# Appendix: Diffusion-reaction limit of a porous metal-oxide gas film

**Conventions.** A porous film fills $0<z<h$. Its lower face $z=0$ rests on an impermeable, insulating substrate, and its upper face $z=h$ meets the gas. The number concentration $c$ of the detected gas counts molecules per pore volume. The porosity $\varepsilon$, the diffusivity $D$ and the first-order consumption rate $K$ are uniform. Per total film area the gas flux is $-\varepsilon D\,\partial c/\partial z$, and per total film volume the consumption is $\varepsilon K c$. The gas outside holds the concentration at the upper face at $c_s$.

The local conductivity, averaged over solid and pores, is $\sigma=s_0(1+bc)$, where $s_0$ is its value without the detected gas. It follows the local concentration without delay, and adsorption stores no gas. The current runs in the plane of the film, along $x$. Throughout,

$$\ell=\sqrt{D/K},\qquad m=\frac{h}{\ell}=h\sqrt{\frac{K}{D}} .$$

## Problem 1. The concentration profile

Derive the steady concentration $c(z)$ in the film.

**Solution.** Take a slice between $z$ and $z+dz$, of unit area. The net inflow by diffusion is $\varepsilon D\,c''\,dz$ and the consumption is $\varepsilon K c\,dz$. In the steady state they balance, and the porosity cancels:

$$D\,c''=K\,c\quad\Longrightarrow\quad c''=\frac{c}{\ell^2}.$$

The general solution is $c=A\cosh(z/\ell)+B\sinh(z/\ell)$. No gas passes through the substrate, so $c'(0)=B/\ell=0$ and $B=0$. The condition $c(h)=c_s$ then fixes $A=c_s/\cosh m$. Hence

$$c(z)=c_s\,\frac{\cosh(z/\ell)}{\cosh m}.$$

At the substrate the concentration is $c_s/\cosh m$, the lowest value in the film. The relative gradient is $c'/c=\tanh(z/\ell)/\ell$, which stays below $1/\ell$ at every depth.

## Problem 2. The conductance for in-plane current

The film has length $L$ along $x$ and width $w$. Ideal electrodes cover its full end faces at $x=0$ and $x=L$. Express the conductance $G$ through the depth average of $c$.

**Solution.** The potential $\varphi$ obeys

$$\frac{\partial}{\partial x}\!\left(\sigma\frac{\partial\varphi}{\partial x}\right)+\frac{\partial}{\partial z}\!\left(\sigma\frac{\partial\varphi}{\partial z}\right)=0,$$

with $\varphi=V$ at $x=0$, $\varphi=0$ at $x=L$, and $\partial\varphi/\partial z=0$ at the two insulated faces. Try $\varphi=V(1-x/L)$. The second term vanishes because $\varphi$ does not depend on $z$. The first vanishes because $\sigma$ depends on $z$ alone and $\partial\varphi/\partial x$ is constant. All boundary conditions hold, so this is the solution, which is unique for $\sigma>0$.

The field is therefore $V/L$ at every depth, and the layers conduct in parallel:

$$G=\frac{I}{V}=\frac{w}{L}\int_0^h\sigma(z)\,dz
=\frac{w s_0}{L}\int_0^h\bigl(1+b\,c(z)\bigr)dz .$$

Without the detected gas, $G_0=w s_0h/L$. The ratio is

$$\frac{G}{G_0}=1+b\,\langle c\rangle,\qquad \langle c\rangle=\frac1h\int_0^h c(z)\,dz .$$

Length and width have cancelled. The relative response measures the mean concentration in the film, not the concentration at its surface.

## Problem 3. The diffusion-reaction limit

Combine the two results. Check the average by a second route, and find how the response depends on thickness.

**Solution.** Integration of the profile gives

$$\langle c\rangle=\frac{c_s}{h\cosh m}\int_0^h\cosh\frac z\ell\,dz
=\frac{c_s\,\ell\sinh m}{h\cosh m}=c_s\,\frac{\tanh m}{m}.$$

The second route uses the uptake. In the steady state all gas that enters through the upper face is consumed inside, so $\varepsilon D\,c'(h)=\varepsilon K h\langle c\rangle$. With $c'(h)=c_s\tanh m/\ell$ and $D/K=\ell^2$ this gives $\langle c\rangle=c_s\,\ell\tanh m/h$, the same value. Therefore

$$\boxed{\;\frac{G}{G_0}=1+b\,c_s\,\eta,\qquad \eta=\frac{\tanh m}{m}\;}$$

The utilisation $\eta$ is the fraction of the response $bc_s$ of a uniformly filled film that remains. Its derivative,

$$\frac{d\eta}{dm}=\frac{2m-\sinh 2m}{2m^2\cosh^2 m},$$

is negative for $m>0$ because $\sinh y>y$ for $y>0$. So $\eta$ falls steadily as the film is made thicker. Its two limits are

$$\eta= 1-\frac{m^2}{3}+O(m^4)\quad(m\to0),\qquad \eta\to\frac1m\quad(m\to\infty).$$

The equation $\tanh m=m/2$ has the positive root $m_{1/2}=$ 1.915. A film of thickness $m_{1/2}\,\ell$ thus gives half the relative response of a uniformly filled one.

The absolute gain in conductance behaves differently:

$$G-G_0=\frac{w s_0\,b c_s}{L}\,\ell\tanh\frac h\ell .$$

For $b>0$ it grows with thickness and saturates at $w s_0bc_s\ell/L$. Material added to a film with $h\gg\ell$ raises $G_0$ in proportion to its thickness but adds hardly any gain, and this lowers the relative response.

As the film is made thicker, the relative response falls steadily while the absolute gain rises and levels off. The curves show $\eta$, the relative response as a fraction of $bc_s$, and $\tanh m$, the gain $G-G_0$ as a fraction of its saturation value, against $m=h/\ell$ at fixed $\ell$, $b$ and $c_s$. The vertical line marks $m_{1/2}=$ 1.915, where $\eta$ has dropped to one half.

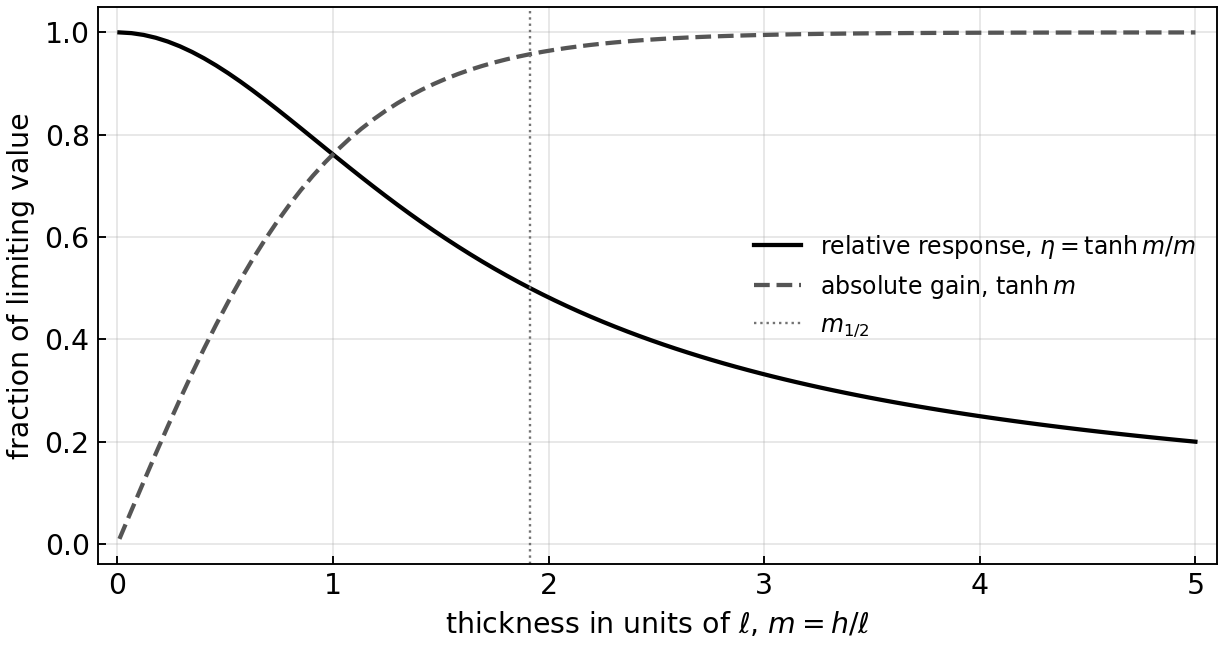

## Problem 4. The parameter $m$ from the pore geometry

Let the pores be straight circular channels of diameter $d$, perpendicular to the substrate and closed there. Molecules collide with the pore wall but not with each other. The wall re-emits them diffusely, by the cosine law and with thermal speeds. At each arrival at the wall a molecule is consumed with probability $\gamma$. Consumption at the closed end is left out of the model. Find $D$, $K$ and $m$ in the diffusion limit $d\ll h$, $\sqrt{3\gamma}\ll1$.

**Solution.** Describe the direction of a flight by two angles between $-\pi/2$ and $\pi/2$. The component along the pore axis is $\sin\alpha$, and the component along the inward wall normal is $\cos\alpha\cos\phi$. The element of solid angle is $\cos\alpha\,d\alpha\,d\phi$, so the cosine law gives the probability

$$dP=\frac1\pi\cos^2\!\alpha\,\cos\phi\;d\alpha\,d\phi .$$

Projected on the cross-section, the flight is a chord at angle $\phi$ to a diameter, of length $d\cos\phi$. The full flight length is $s=d\cos\phi/\cos\alpha$, and the axial displacement is $\zeta=d\cos\phi\tan\alpha$. Their averages are

$$\langle s\rangle=\frac d\pi\int\cos\alpha\,d\alpha\int\cos^2\!\phi\,d\phi=\frac d\pi\cdot2\cdot\frac\pi2=d,$$

$$\langle\zeta^2\rangle=\frac{d^2}\pi\int\sin^2\!\alpha\,d\alpha\int\cos^3\!\phi\,d\phi=\frac{d^2}\pi\cdot\frac\pi2\cdot\frac43=\frac{2d^2}{3}.$$

Let $f(v)$ be the Maxwell distribution of speeds in the gas, with mean $\bar v=\sqrt{8k_BT/(\pi M)}$ for molecular mass $M$. Molecules leaving a wall have the flux-weighted distribution $v f(v)/\bar v$, for which $\langle1/v\rangle=1/\bar v$. Speed and direction are independent, so the mean time of flight is $\langle t\rangle=\langle s\rangle\langle1/v\rangle=d/\bar v$.

Successive displacements are independent and have zero mean. After a long time $t$ there have been $t/\langle t\rangle$ flights on average, and the variance of the axial position is $\langle\zeta^2\rangle\,t/\langle t\rangle=2Dt$. Hence

$$D=\frac{\langle\zeta^2\rangle}{2\langle t\rangle}=\frac{d\,\bar v}{3}.$$

Each flight ends at the wall, where the molecule is consumed with probability $\gamma$. To leading order in $\gamma$ the loss rate is

$$K=\frac{\gamma}{\langle t\rangle}=\frac{\gamma\,\bar v}{d}.$$

The mean speed cancels in the ratio:

$$\ell=\sqrt{\frac DK}=\frac{d}{\sqrt{3\gamma}},\qquad m=\frac hd\sqrt{3\gamma}.$$

For fixed geometry, temperature and molecular mass can therefore change $m$ through $\gamma$ alone. By Problem 1, the relative change of $c$ per pore diameter, $d\,c'/c$, is below $d/\ell=\sqrt{3\gamma}$. This is why the diffusion limit requires that quantity to be small.

## Problem 5. The transient after a temperature step

A hotplate raises the film at $t=0$ from a base temperature $T_b$ to a plateau temperature $T_p$ in one step. At the base temperature the gas is not consumed, and the pores are filled uniformly at concentration $c_i$. From $t=0$ on, $D$, $K$, $s_0$, $b$ and $c_s$ have their plateau values. Find the conductance as a function of time, and bound the error made by using the steady formula for its average over a pulse of duration $t_p$.

**Solution.** The slice balance of Problem 1 now contains the rate of change of the stored gas:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2}-Kc .$$

Write $c$ as the steady profile plus a remainder $u$. The remainder obeys the same equation with $\partial u/\partial z=0$ at $z=0$ and $u=0$ at $z=h$. Its modes are $\cos(\lambda_nz/h)$ with $\lambda_n=(n+\tfrac12)\pi$, $n=0,1,2,\dots$, and they decay at the rates

$$r_n=K+\frac{D\lambda_n^2}{h^2}=\frac{D}{h^2}\left(\lambda_n^2+m^2\right).$$

With $y=z/h$, the initial amplitude of mode $n$ is

$$a_n=2\int_0^1\!\left(c_i-c_s\frac{\cosh my}{\cosh m}\right)\cos\lambda_ny\,dy
=2(-1)^n\left(\frac{c_i}{\lambda_n}-\frac{c_s\lambda_n}{\lambda_n^2+m^2}\right).$$

The depth average of the mode is $\sin\lambda_n/\lambda_n=(-1)^n/\lambda_n$. Multiplication and summation give

$$\frac{G(t)}{G_0}=1+bc_s\left[\eta+\sum_{n=0}^\infty A_n e^{-r_nt}\right],\qquad
A_n=\frac{2c_i/c_s}{\lambda_n^2}-\frac{2}{\lambda_n^2+m^2}.$$

Here $G_0$ is the conductance at the plateau temperature without the detected gas. At $t=0$ the bracket must equal $c_i/c_s$, so $\sum A_n=c_i/c_s-\eta$.

For equal partial pressure before and after the step, the ideal-gas law gives $c_i/c_s=T_p/T_b>1$. All $A_n$ are then positive. Let $\Delta$ be the average of the sum over the pulse. Since $r_n\ge r_0$,

$$0<\Delta=\sum_{n=0}^\infty A_n\frac{1-e^{-r_nt_p}}{r_nt_p}<\frac{T_p/T_b-\eta}{r_0t_p}.$$

The steady formula thus underestimates the pulse-averaged $G/G_0$, for $b>0$, by less than $bc_s$ times the right-hand side.

## Problem 6. Indium oxide film detecting carbon monoxide on a pulsed hotplate

A porous indium oxide film, 100 nm thick, is heated from 300 K to 600 K in pulses of 10 ms. The partial pressure of carbon monoxide at the film is 10 Pa, and its molecular mass is 28.01 amu. The film is modelled by the premises of Problems 1 to 5, with three assumed parameters: pore diameter $d=$ 5 nm, consumption probability $\gamma=$ 0.002 at the plateau, and response coefficient $b=$ 2 × 10⁻²¹ m³. Find the response, its dependence on thickness, the effect of the transient, and the sensitivity to $\gamma$.

**Solution.** *Diffusion and reaction.* The mean speed at the plateau is $\bar v=$ 673 m/s. Problem 4 then gives

- $D=d\bar v/3=$ 1.12 × 10⁻⁶ m²/s,
- $K=\gamma\bar v/d=$ 2.69 × 10⁸ s⁻¹,
- $\ell=d/\sqrt{3\gamma}=$ 64.5 nm,
- $m=h/\ell=$ 1.55.

The parameter that must be small for the diffusion limit is $\sqrt{3\gamma}=$ 0.0775, and $d/h=$ 0.0500.

*Response.* The ideal-gas law gives $c_s=p/(k_BT_p)=$ 1.21 × 10²¹ m⁻³, so a uniformly filled film would respond with $bc_s=$ 2.41. The utilisation is $\eta=\tanh m/m=$ 0.590, and

$$\frac{G}{G_0}=1+bc_s\,\frac{\tanh m}{m}$$

takes the value 2.42. If this ratio were read with the formula for a uniform film, $G/G_0=1+bc_s$, the inferred partial pressure would be $\eta p=$ 5.90 Pa instead of 10 Pa. Division of the measured $G/G_0-1$ by $b\eta$ instead of $b$ removes this error.

*Thickness.* With pore diameter and $\gamma$ unchanged, $m$ is proportional to the thickness. The last column gives the absolute gain $G-G_0$ as a fraction of its saturation value, which is $\tanh m$.

| Thickness (nm) | $m$ | $\eta$ | $G/G_0$ | $\tanh m$ |
|---|---|---|---|---|
| 50 | 0.775 | 0.839 | 3.02 | 0.650 |
| 100 | 1.55 | 0.590 | 2.42 | 0.914 |
| 200 | 3.10 | 0.321 | 1.78 | 0.996 |

Halving the thickness raises the relative response and lowers the absolute gain. Doubling it does the reverse. The utilisation reaches one half at the thickness $m_{1/2}\,\ell=$ 124 nm.

*Transient.* The slowest mode decays with the time constant $1/r_0=$ 1.83 ns. By the bound of Problem 5, the steady formula underestimates the pulse-averaged $G/G_0$ by less than 6.2 × 10⁻⁷. In this model the gas profile is therefore steady during practically the whole pulse, and the boxed formula applies to the pulse average.

*Sensitivity to $\gamma$.* From $\ln\eta=\ln\tanh m-\ln m$ and $m\propto\gamma^{1/2}$,

$$\frac{d\ln\eta}{d\ln\gamma}=\frac12\left(\frac{2m}{\sinh2m}-1\right),$$

which is −0.360 here. A small relative rise of $\gamma$ at fixed $b$ and $c_s$ thus lowers $G/G_0-1$ by 0.360 times that relative rise. In the limit $m\to0$ the factor vanishes, and for $m\to\infty$ it tends to $-\tfrac12$. A thinner film is therefore less sensitive to changes of the consumption probability between pulses.